Margin comments on the relation 2D_J + 3D_JK + 4D_K = 0 for planar symmetric tops

1. Beside "the distortion constants"

The rotational levels of a symmetric top in its vibrational ground state are written

E(J,K) = E₀ + B₀[J(J+1) − K²] + C₀K² − D_J J²(J+1)² − D_JK J(J+1)K² − D_K K⁴ + …  (1)

All constants are energies; division by hc turns them into wavenumbers. K is the signed projection of the angular momentum on the figure axis z. The operators J_x, J_y, J_z are the molecule-fixed components in units of ħ, with [J_x, J_y] = −iJ_z and cyclic permutations. With this sign J₊ = J_x + iJ_y lowers K by one, and J₋ = J_x − iJ_y raises it.

Let P = J(J+1) − K², the eigenvalue of J_x² + J_y², and write the quartic part of (1) as −(G₁P² + G₂PK² + G₃K⁴). Multiplying out and comparing coefficients gives

D_J = G₁,  D_JK = G₂ − 2G₁,  D_K = G₁ − G₂ + G₃.  (2)

In the combination to be studied G₁ cancels:

S = 2D_J + 3D_JK + 4D_K = 4G₃ − G₂.  (3)

The statement to prove is therefore G₂ = 4G₃.

2. Beside "a planar top at equilibrium"

The premises are these.

(a) The nuclei are point masses on one Born–Oppenheimer surface. Spins and electronic angular momentum are left out.

(b) The potential minimum is a planar figure in the xy plane, with its centre of mass at the origin. The z axis is an n-fold symmetry axis, n ≥ 3, of both the masses and the potential.

(c) All harmonic frequencies ω_r are positive. Rotational spacings are small compared with every ħω_r, and the energy is expanded in their ratio.

(d) "Equilibrium constants" are the leading terms of this expansion. They are built from the moments of inertia at the minimum, the first derivatives of the inertia tensor and the harmonic force field.

With every nucleus at z = 0, the moments are I_x = Σ m y², I_y = Σ m x² and I_z = Σ m(x² + y²) = I_x + I_y, the sums running over the nuclei.

A lemma on symmetry will be used twice. When the axes turn about z through 2π/n, the traceless part of a symmetric 2 × 2 tensor turns through 4π/n. For n ≥ 3 this is no multiple of 2π, so an invariant tensor has no traceless part. Applied to the inertia tensor, the lemma gives I_x = I_y = I and I_xy = 0. Thus I_z = 2I, the top is oblate, and its equilibrium rotational constants are

B = ħ²/(2I),  C = ħ²/(4I) = B/2.  (4)

3. Beside "the quartic coefficients τ"

Use mass-weighted normal coordinates Q_r and the Eckart frame, in which the displacements δr from the equilibrium positions r obey Σ m δr = 0 and Σ m r × δr = 0. Watson's Hamiltonian for a nonlinear molecule is

H = H_vib + (ħ²/2) Σ μ_αβ (J_α − π_α)(J_β − π_β) − (ħ²/8) Σ μ_αα.  (5)

Greek indices run over x, y, z, and H_vib is the vibrational kinetic energy plus the potential. To define the other symbols, write the angular momentum of the nuclei relative to the frame as Σ b_r^α dQ_r/dt, where b_r^α is linear in the coordinates. Then ħπ_α is this sum with each velocity replaced by the momentum conjugate to Q_r, and μ is the inverse of the matrix I_αβ − Σ b_r^α b_r^β.

Let a_r^αβ = ∂I_αβ/∂Q_r at the minimum. The products of two b's are quadratic in the coordinates, and the variation of an inverse matrix is δ(M⁻¹) = −M⁻¹ δM M⁻¹. The part of (5) that is linear in the coordinates and quadratic in the components of J is therefore Σ Q_r F_r, with

F_r = −(ħ²/2) Σ a_r^αβ J_α J_β/(I_α I_β).  (6)

Q_r connects the ground state to the state with one quantum in mode r. The squared matrix element is ħ/(2ω_r), and by premise (c) the leading energy denominator is ħω_r. Second-order perturbation theory gives

H₄ = −Σ F_r²/(2ω_r²) = (1/4) Σ τ_αβγδ J_α J_β J_γ J_δ,  (7)

τ_αβγδ = −[ħ⁴/(2 I_α I_β I_γ I_δ)] Σ a_r^αβ a_r^γδ/ω_r².  (8)

The sum in (8) runs over the modes.

4. Beside "planarity gives τ_xzxz = 0"

The product of inertia is I_xz = −Σ m xz. Since z = 0 at equilibrium, its first variation is −Σ m x δz. In-plane displacements leave it zero at once. For out-of-plane displacements the Eckart condition is needed: its y component reads Σ m(z δx − x δz) = 0, which at z = 0 is Σ m x δz = 0. The x component gives Σ m y δz = 0 in the same way. Hence a_r^xz = a_r^yz = 0 for every mode, and by (8)

τ_xzxz = τ_yzyz = 0.  (9)

5. Beside "τ_xxzz = 2τ_zzzz"

The z² terms in I_xx = Σ m(y² + z²) and I_yy = Σ m(x² + z²) have no first variation at z = 0. What remains is δI_xx = 2Σ m y δy and δI_yy = 2Σ m x δx, and their sum is δI_zz. For every mode, then,

a_r^zz = a_r^xx + a_r^yy.  (10)

Multiply (10) by a_r^zz/ω_r², sum over the modes and use (8). The result is I_z⁴ τ_zzzz = I² I_z² (τ_xxzz + τ_yyzz), and I_z = 2I turns it into

τ_xxzz + τ_yyzz = 4τ_zzzz.  (11)

The rotation through 2π/n leaves masses and force field unchanged. The 2 × 2 tensor τ_αβzz, with α and β in the plane, is therefore invariant, and the lemma of comment 2 makes its diagonal elements equal:

τ_xxzz = τ_yyzz = 2τ_zzzz.  (12)

6. Beside "take the diagonal element"

The components of J do not commute, so their order in (7) has to be kept. With the xz and yz terms gone, (6) can be rearranged as

F_r = p_r (J_x² + J_y²) + q_r J_z² + t_r J₊² + t_r* J₋²,

p_r = −ħ²(a_r^xx + a_r^yy)/(4I²),
q_r = −ħ² a_r^zz/(2I_z²),
t_r = −ħ²(a_r^xx − a_r^yy − 2i a_r^xy)/(8I²).  (13)

The first two terms of F_r are diagonal in K, and the last two change K by 2. Two ladder steps from K to K ± 2 have the squared matrix element

N± = [J(J+1) − K(K ± 1)][J(J+1) − (K ± 1)(K ± 2)] = (P ∓ K)[P + 1 − 3(1 ± K)].

Its sum and difference are

N₊ + N₋ = 2P² − 4P + 6K²,  N₊ − N₋ = 4(1 − 2P)K.  (14)

In the diagonal element of F_r², either both factors keep K or the second undoes the step of the first:

⟨F_r²⟩ = (p_r P + q_r K²)² + |t_r|² (2P² − 4P + 6K²).

The terms linear in P and K² belong to B₀ and C₀. The quartic terms, inserted in (7) and compared with (8), give

G₁ = Σ (p_r² + 2|t_r|²)/(2ω_r²),
G₂ = Σ p_r q_r/ω_r² = −(τ_xxzz + τ_yyzz)/4,
G₃ = Σ q_r²/(2ω_r²) = −τ_zzzz/4.  (15)

Elements of H₄ that change |K| enter the energy in second order of H₄, beyond premise (d). An element joining K to −K splits that pair symmetrically about the diagonal value, and (1) is then understood as the mean of the pair.

7. Beside "hence"

Equations (12) and (15) give G₂ = −τ_zzzz = 4G₃. By (3), the equilibrium constants of a top that satisfies premises (a) to (d) obey

2D_J + 3D_JK + 4D_K = 0,  D_K = −(2D_J + 3D_JK)/4.  (16)

The reason can be read from (13). Equation (10) with I_z = 2I says that p_r = 2q_r. Each mode thus contributes a multiple of (P + K²/2)² and a multiple of P² to the quartic energy, and by (3) neither form contributes to S.

The signs follow too. A uniform dilation satisfies the Eckart conditions and changes I_zz, so some q_r is nonzero and G₃ > 0. From p_r = 2q_r and (15), G₁ ≥ 4G₃. Since (2) now reads D_JK = 4G₃ − 2G₁ and D_K = G₁ − 3G₃,

D_J > 0,  −2D_J < D_JK ≤ −D_J,  D_J/4 ≤ D_K < D_J.

8. Beside "for three equal masses"

Put three masses m at the corners of an equilateral triangle of side R. Then Σ m x² = Σ m y² = I = mR²/2 and Σ m xy = 0. Describe the vibrations by three dimensionless coordinates s, u, v that move each nucleus from (x, y) to

x′ = (λ + u)x + vy,  y′ = vx + (λ − u)y,  with λ = 1 + s.

This map is symmetric, so it satisfies the Eckart conditions. The kinetic energy is I[(ds/dt)² + (du/dt)² + (dv/dt)²], so the normal coordinates are s, u and v multiplied by √(2I). Assume the harmonic model potential

V = I(ω₁²s² + ω₂²ρ²),  ρ² = u² + v²,

with quanta ε₁ = ħω₁ for the breathing mode s and ε₂ = ħω₂ for the degenerate pair u, v. The inertia tensor of the displaced triangle is

I_xx = I[(λ − u)² + v²],  I_yy = I[(λ + u)² + v²],
I_xy = −2Iλv,  I_zz = 2I(λ² + ρ²).  (17)

Differentiate and insert in (13). In units of B/√(2I), the mode s has p = −2 and q = −1, the mode u has t = 1, and the mode v has t = −i; the other coefficients vanish. Equation (15) gives G₁ = 2B³(1/ε₁² + 1/ε₂²), G₂ = 2B³/ε₁² and G₃ = B³/(2ε₁²). By (2),

D_J = 2B³(1/ε₁² + 1/ε₂²),
D_JK = −2B³(1/ε₁² + 2/ε₂²),
D_K = B³[1/(2ε₁²) + 2/ε₂²].  (18)

The terms in ε₁ and those in ε₂ satisfy (16) separately.

9. Beside "equilibrium, as opposed to ground-state, constants"

For this model the expansion can be carried one order further. The vibrational angular momentum lies along z and equals 2I(u dv/dt − v du/dt). Its operator π_z has integer eigenvalues ℓ, and multiplication by w = u + iv raises ℓ by one. The b terms of comment 3 remove 2Iρ² from I_zz and leave 2Iλ². After inversion of the in-plane block of (17), the second term of (5) becomes

B[f (J_x² + J_y²) + g (wJ₋² + w*J₊²) + (J_z − π_z)²/(2λ²)],

f = (λ² + ρ²)/(λ² − ρ²)²,  g = λ/(λ² − ρ²)².  (19)

Take as unperturbed energy that of the oscillators plus BP + (B/2)(K − ℓ)². The vibrational ground state has ℓ = 0, ⟨s²⟩ = B/(2ε₁) and ⟨ρ²⟩ = B/ε₂. Since f = 1/λ² + 3ρ²/λ⁴ + …, the part of the perturbation in (19) that keeps ℓ = 0 is

B[(1/λ² − 1)(P + K²/2) + (3ρ² − 12sρ² + …)P].  (20)

In first order the first piece shifts B₀ and 2C₀ equally. The second shifts B₀ alone, so to leading order

B₀ − 2C₀ = 3B²/ε₂.  (21)

10. Beside "the ground-state sum"

Let ε stand for either quantum. Each power of s, u or v carries a factor of order √(B/ε), and products of odd total degree average to zero. First-order perturbation theory gives no term quartic in J. Third order has three factors B and total degree at least four, so it begins at B⁵/ε⁴. The last term of (5) contains no J and gives no quartic term in second order. Through order B⁴/ε³, S therefore comes from (19) in second order, with total degree two or four. Multiples of P² and of (P + K²/2)² drop out, which leaves two contributions.

The first is the cross term between the two pieces of (20). The first piece excites the breathing mode alone, so the lowest cross term joins −2s to −12sρ² through the state with one breathing quantum:

−48B²⟨s²⟩⟨ρ²⟩ P(P + K²/2)/ε₁ = −24B⁴ P(P + K²/2)/(ε₁²ε₂).

This adds 12B⁴/(ε₁²ε₂) to G₂.

The second comes from wJ₋² and w*J₊². They lead to the states with one quantum ε₂, ℓ = ±1 and projection K ± 2, with squared matrix elements B²⟨ρ²⟩N±. The energy denominators, now with their rotational parts, are

ε₂ + B[K² − (K ± 2)²] + (B/2)[(K ± 1)² − K²] = ε₂ − 7B/2 ∓ 3BK.

Expanding their reciprocals gives the energy shift

−(B³/ε₂²)(N₊ + N₋) − (B⁴/ε₂³)[(7/2)(N₊ + N₋) + 3(N₊ − N₋)K].

By (14) the quartic part of N₊ + N₋ is 2P², which drops out of S. The corrections from the higher terms of g multiply the same sum at this order and drop out with it. The remaining term contains 3(N₊ − N₋)K = −24PK² + 12K² and adds −24B⁴/ε₂³ to G₂.

By (3), the leading term of S for the ground-state constants of the model is

S₀ = 24B⁴/ε₂³ − 12B⁴/(ε₁²ε₂).  (22)

To this order the ground-state constants obey D_K = −(2D_J + 3D_JK)/4 + S₀/4.

11. Beside "for H₃⁺"

Model the hydrogen-plasma ion H₃⁺ by the triangle of comment 8 with m = 1.007 amu. Assume a side R = 0.9 Å and harmonic wavenumbers ε₁/hc = 3400 cm⁻¹ and ε₂/hc = 2800 cm⁻¹. The following values belong to this model and are given as wavenumbers.

Equations (4) and (18) give the equilibrium constants

B = 41.33 cm⁻¹,
C = 20.67 cm⁻¹,
D_J = 0.03023 cm⁻¹,
D_JK = −0.04825 cm⁻¹,
D_K = 0.02107 cm⁻¹.

From D_J and D_JK alone, relation (16) gives D_K = 0.02107 cm⁻¹, equal to the directly calculated value.

For the ground state, the leading terms (21) and (22) are

B₀ − 2C₀ = 1.83 cm⁻¹,
S₀ = 0.00211 cm⁻¹,

whereas both combinations vanish for the equilibrium constants. Since S₀ is positive, applying (16) to the model's ground-state D_J and D_JK gives a value below its ground-state D_K. The leading term of the difference is S₀/4 = 5.3 × 10⁻⁴ cm⁻¹, or 2.5 percent of the equilibrium D_K.

Equation (22) makes the ground-state departure from (16) a sum of two terms of opposite sign. The plot shows each term and their sum, divided by four times the equilibrium D_K, as ε₂ is varied at fixed B = 41.33 cm⁻¹ and ε₁/hc = 3400 cm⁻¹. The positive term dominates when the degenerate mode is soft, as in the H₃⁺ model, and S₀ changes sign at ε₂ = √2 ε₁, or 4808 cm⁻¹, whereas the equilibrium constants give S = 0 for every ε₂.

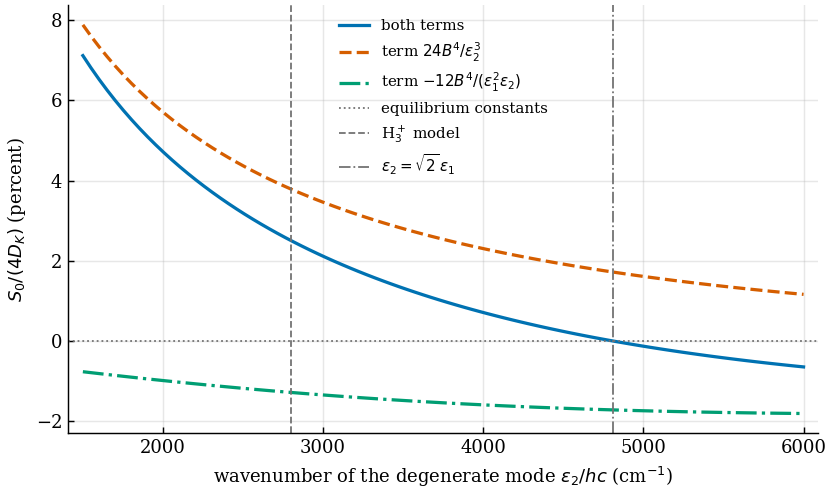

